\paragraph{The starting point.}
A coordinate $q$ of mass $m$ moves in a potential $V$ at $\beta=1/k_BT$. Of its imaginary-time path, taken with infinitely many beads, Matsubara dynamics keeps an odd number $M$ of smooth modes, $|n|\le(M-1)/2$:
\begin{equation}
q(\tau)=Q_0+\sqrt2\sum_{n>0}\left(Q_n\sin\omega_n\tau+Q_{-n}\cos\omega_n\tau\right),\qquad \omega_n=\frac{2\pi n}{\beta\hbar}.
\end{equation}
Our premise is the restriction of the quantum Liouvillian to these modes. It gives Newton's equations for $H_M$ and the weight $e^{-\beta(H_M-i\theta)}$, where
\begin{equation}
H_M=\sum_n\frac{P_n^2}{2m}+U,\qquad U=\frac{1}{\beta\hbar}\int_0^{\beta\hbar}V(q(\tau))\,d\tau,\qquad \theta=\sum_n\omega_nQ_{-n}P_n .
\end{equation}
The Kubo-transformed position autocorrelation function is represented by $C(t)=\langle Q_0(0)Q_0(t)\rangle$.

\paragraph{Why the phase is conserved.}
The function $\theta$ generates a shift of $\tau$, which rotates each pair $(Q_n,Q_{-n})$ and leaves $H_M$ unchanged. By Noether's theorem $\theta$ is constant. The shift does not touch the centroid $Q_0$, so $\theta$ is also conserved when $Q_0$ is clamped.

\paragraph{Where the assumption enters.}
Put $P_n=p_n+im\omega_nQ_{-n}$ and move the contours to real $p_n$, as Cauchy's theorem permits for the Gaussian integrals of the expansion below. The weight becomes real, with the springs $\frac12m\omega_n^2Q_n^2$ in place of the phase, and the motion obeys
\begin{equation}
\dot Q_n=\frac{p_n}{m}+i\omega_nQ_{-n},\qquad
\dot p_n=-\frac{\partial U}{\partial Q_n}-m\omega_n^2Q_n-i\omega_np_{-n}.
\end{equation}
Deleting the imaginary terms gives ring-polymer molecular dynamics (RPMD). Centroid molecular dynamics (CMD) follows from a different step. Split the force on the centroid,
\begin{equation}
-\frac{\partial U}{\partial Q_0}=\bar F(Q_0)+\delta F,
\end{equation}
where $\bar F$ is its average over the modes $n\ne0$ at clamped $Q_0$. CMD discards $\delta F$: it assumes that those modes are in equilibrium with the instantaneous centroid. We drop this mean-field assumption and keep the imaginary terms.

\paragraph{What is small.}
For the Morse potential $V=D(1-e^{-aq})^2$ the second, third and fourth derivatives at the minimum are $m\omega^2=2Da^2$, $V_3=-3m\omega^2a$ and $V_4=7m\omega^2a^2$. Define
\begin{equation}
x_e=\frac{\hbar a^2}{2m\omega}=\frac{\hbar\omega}{4D},\qquad u=\frac{\beta\hbar\omega}{2}.
\end{equation}
We expand about the harmonic well, which excludes dissociation, to first order in $x_e$ at fixed $u$ and $t$. Both $V_3^2$ and $V_4$ count as first order. The mean shift $\Delta$ of the fundamental is defined by the term that grows with time,
\begin{equation}
\beta m\omega^2C(t)=\cos\omega t-\Delta\,t\sin\omega t+\mbox{bounded terms of order }x_e .
\end{equation}
For a set of lines near $\omega$, $\Delta$ is the intensity-weighted mean of their shifts.

\paragraph{The discarded force has a memory.}
Let $\rho_0$ be the normalized complex weight of the modes $n\ne0$ at clamped $Q_0$, and $L$ their Liouvillian. Conservation of $H_M$ and $\theta$ gives $L\rho_0=0$, and differentiation gives $\partial\rho_0/\partial Q_0=\beta\,\delta F\rho_0$. When the centroid moves, the distribution lags by $\delta\rho$, with
\begin{equation}
(\partial_t+L)\,\delta\rho=-\beta\dot Q_0\,\delta F\rho_0,\qquad \delta\rho(0)=0 .
\end{equation}
Integrating, and averaging $\delta F$ with $\delta\rho$, we find
\begin{equation}\label{eq:memory}
\ddot Q_0=\frac{\bar F(Q_0)}{m}-\int_0^tK(t-s)\dot Q_0(s)\,ds,\qquad
K(t)=\frac{\beta}{m}\langle\delta F(0)\,\delta F(t)\rangle .
\end{equation}
Here $Q_0(t)$ is averaged over the initial values of the other modes. Its scatter about this average has zero mean and is of order $V_3$; it enters (\ref{eq:memory}) at orders $V_3^3$ and $V_3V_4$, beyond those kept. To lowest order
\begin{equation}
\delta F=-\frac{V_3}{2}\sum_{n\ne0}\left(Q_n^2-\langle Q_n^2\rangle\right),
\end{equation}
so $K$ is already of order $x_e$ and is to be evaluated with harmonic motion.

\paragraph{How the phase shapes the kernel.}
The springs narrow the distribution of each mode to
\begin{equation}
\sigma_n^2=\langle Q_n^2\rangle=\frac{r_n}{\beta m\omega^2},\qquad r_n=\frac{\omega^2}{\omega^2+\omega_n^2}.
\end{equation}
They are absent from $H_M$, so every mode oscillates at $\omega$: $Q_n(t)=Q_n\cos\omega t+(P_n/m\omega)\sin\omega t$. The phase supplies $\langle Q_{-n}P_n\rangle=im\omega_n\sigma_n^2$, whence
\begin{equation}
\langle Q_n(0)Q_n(t)\rangle=\sigma_n^2\cos\omega t,\qquad
\langle Q_{-n}(0)Q_n(t)\rangle=i\frac{\omega_n}{\omega}\sigma_n^2\sin\omega t .
\end{equation}
Wick's theorem then gives
\begin{equation}
K(t)=\frac{\beta V_3^2}{2m}\sum_{n\ne0}\sigma_n^4\left(\cos^2\omega t-\frac{\omega_n^2}{\omega^2}\sin^2\omega t\right)=K_0+K_2\cos2\omega t,
\end{equation}
\begin{equation}
K_0=\kappa\,(2S_2-S_1),\qquad K_2=\kappa S_1,\qquad \kappa=\frac{9\omega^2x_e}{4u},\qquad S_k=\sum_{n\ne0}r_n^k .
\end{equation}
At this order the kernel does not decay, and its oscillating part is just twice as fast as the centroid. For $M\to\infty$ the partial-fraction series of $\coth u$ and the relation $S_2=S_1-\frac u2\,dS_1/du$ yield
\begin{equation}
S_1=u\coth u-1,\qquad S_2=\frac12\left(u\coth u+\frac{u^2}{\sinh^2u}\right)-1 .
\end{equation}

\paragraph{The first correction.}
Insert the zeroth-order motion $Q_0=A\cos\omega t$ into the memory term. The part proportional to the initial momentum is uncorrelated with $Q_0(0)$ and drops out of $C$. The added acceleration is
\begin{equation}
A\omega\int_0^tK(t-s)\sin\omega s\,ds=A\left[K_0(1-\cos\omega t)+\frac{K_2}{3}(\cos\omega t-\cos2\omega t)\right].
\end{equation}
The constant and the term at $2\omega$ produce bounded motion. The resonant term adds $K_0-K_2/3$ to $\omega^2$, so the correction to the CMD frequency is
\begin{equation}\label{eq:shift}
\delta\omega=\frac{K_0-K_2/3}{2\omega}=\frac{\omega x_e}{u}\left(\frac94S_2-\frac32S_1\right).
\end{equation}
For $M\to\infty$ this becomes
\begin{equation}\label{eq:closed}
\delta\omega=-\frac{3\omega x_e}{8u}\left[3\left(1-\frac{u^2}{\sinh^2u}\right)+(u\coth u-1)\right].
\end{equation}
Both round brackets are positive, because $\tanh u<u<\sinh u$. The mean-field assumption therefore places the fundamental too high. Cooling does not remove the error: as $u\to\infty$, $\delta\omega\to-\frac38\omega x_e$.

\paragraph{A check against the Morse levels.}
Gaussian integration over the modes $n\ne0$ gives the potential of mean force, to the order kept and up to a constant:
\begin{equation}
W(Q_0)=V(Q_0)+\frac{1}{2\beta}\sum_{n\ne0}\ln\frac{V''(Q_0)+m\omega_n^2}{m\omega^2+m\omega_n^2}.
\end{equation}
Its curvature at its displaced minimum is $m\omega^2[1-(x_e/u)(S_1+\frac92S_2)]$. In addition, a classical Morse orbit of energy $E$ has the frequency $\omega\sqrt{1-E/D}$. It contributes to $C$ with weight $Ee^{-\beta E}$, so the mean energy is $2/\beta$ and the added shift is $-\omega/\beta D=-2\omega x_e/u$. Together,
\begin{equation}\label{eq:cmd}
\Delta_{\rm CMD}=-\frac{\omega x_e}{u}\left(2+\frac12S_1+\frac94S_2\right).
\end{equation}
On adding (\ref{eq:shift}), $S_2$ cancels:
\begin{equation}\label{eq:total}
\Delta_{\rm CMD}+\delta\omega=-\frac{2\omega x_e}{u}(1+S_1)\;\longrightarrow\;-2\omega x_e\coth u\qquad(M\to\infty).
\end{equation}
The quantum Morse line $v\to v+1$ lies at $\omega[1-2x_e(v+1)]$, with zeroth-order weight proportional to $(v+1)e^{-2uv}$. The weighted mean of $v+1$ is $\coth u$, which reproduces (\ref{eq:total}). To first order in $x_e$, the memory term thus accounts for the whole difference between the CMD and quantum mean frequencies.

\paragraph{The size for an O--H bond.}
Frequencies are quoted as wavenumbers, that is, divided by $2\pi c$. For a model O--H bond assume $\omega=3750$~cm$^{-1}$ and $\omega x_e=80$~cm$^{-1}$, so that $x_e=0.0213$; the mass is not needed separately. At $T=300$~K and $M\to\infty$ we have $u=8.99$, $S_1=7.99$ and $S_2=3.50$. Equations (\ref{eq:cmd}) and (\ref{eq:closed}) give
\begin{equation}
\Delta_{\rm CMD}=-123.3\ \mathrm{cm}^{-1},\qquad \delta\omega=-36.7\ \mathrm{cm}^{-1}.
\end{equation}
The correction moves the model's mean fundamental from 3627 to 3590~cm$^{-1}$. It makes up 23\% of the full anharmonic shift of $-160.0$~cm$^{-1}$, and its low-temperature limit is $-30.0$~cm$^{-1}$.

The mean shift of the fundamental is plotted against temperature for $M\to\infty$, $\omega=3750$~cm$^{-1}$ and $\omega x_e=80$~cm$^{-1}$, showing $\Delta_{\rm CMD}$, the correction $\delta\omega$ and their sum, which is the quantum result to first order in $x_e$. On cooling, the sum levels off at $-2\omega x_e=-160.0$~cm$^{-1}$, while $\Delta_{\rm CMD}$ stays above it. The gap $|\delta\omega|$ is widest at intermediate temperatures and closes only toward the classical limit $u\to0$.

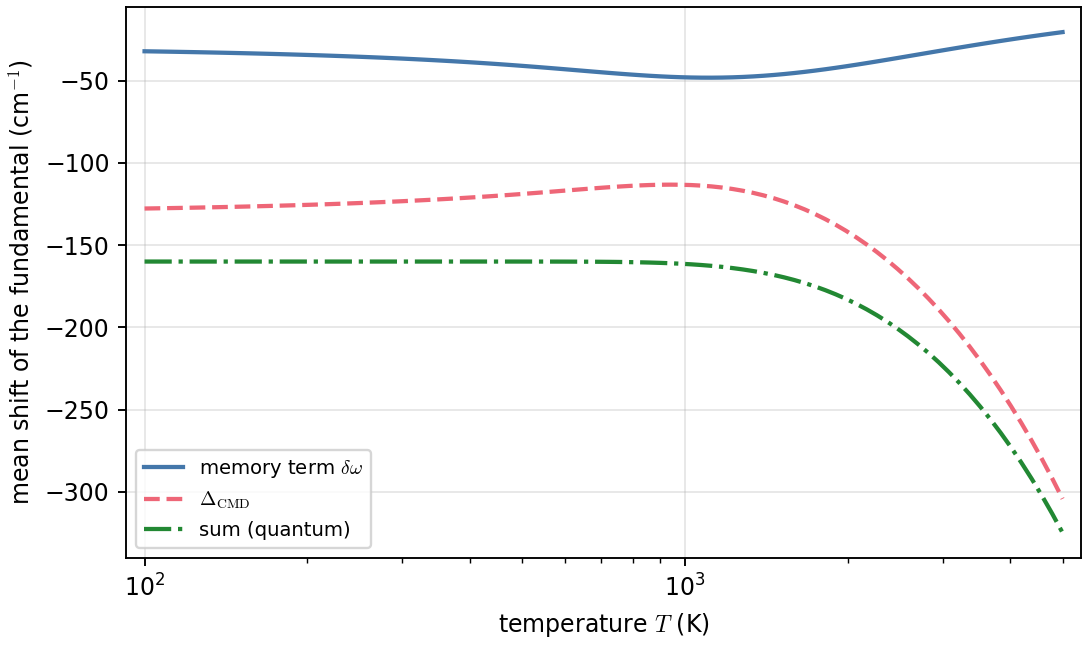

\paragraph{Which modes carry it.}
Mode $n$ contributes $(3\omega x_e/4u)\,r_n(3r_n-2)$ to (\ref{eq:shift}). This is positive for $|\omega_n|<\omega/\sqrt2$, so the negative total comes from the faster modes. In the model $\omega_1=1310$~cm$^{-1}$, and $M=3$ gives a correction of the opposite sign, $+8.0$~cm$^{-1}$. With $M=21$ it is $-17.1$~cm$^{-1}$, and with $M=101$ it is $-32.4$~cm$^{-1}$. For $M\gg u$ the omitted modes have $r_n\simeq(u/\pi n)^2$ and together contribute $-6u\,\omega x_e/(\pi^2M)$, so the correction approaches (\ref{eq:closed}) from above as $1/M$.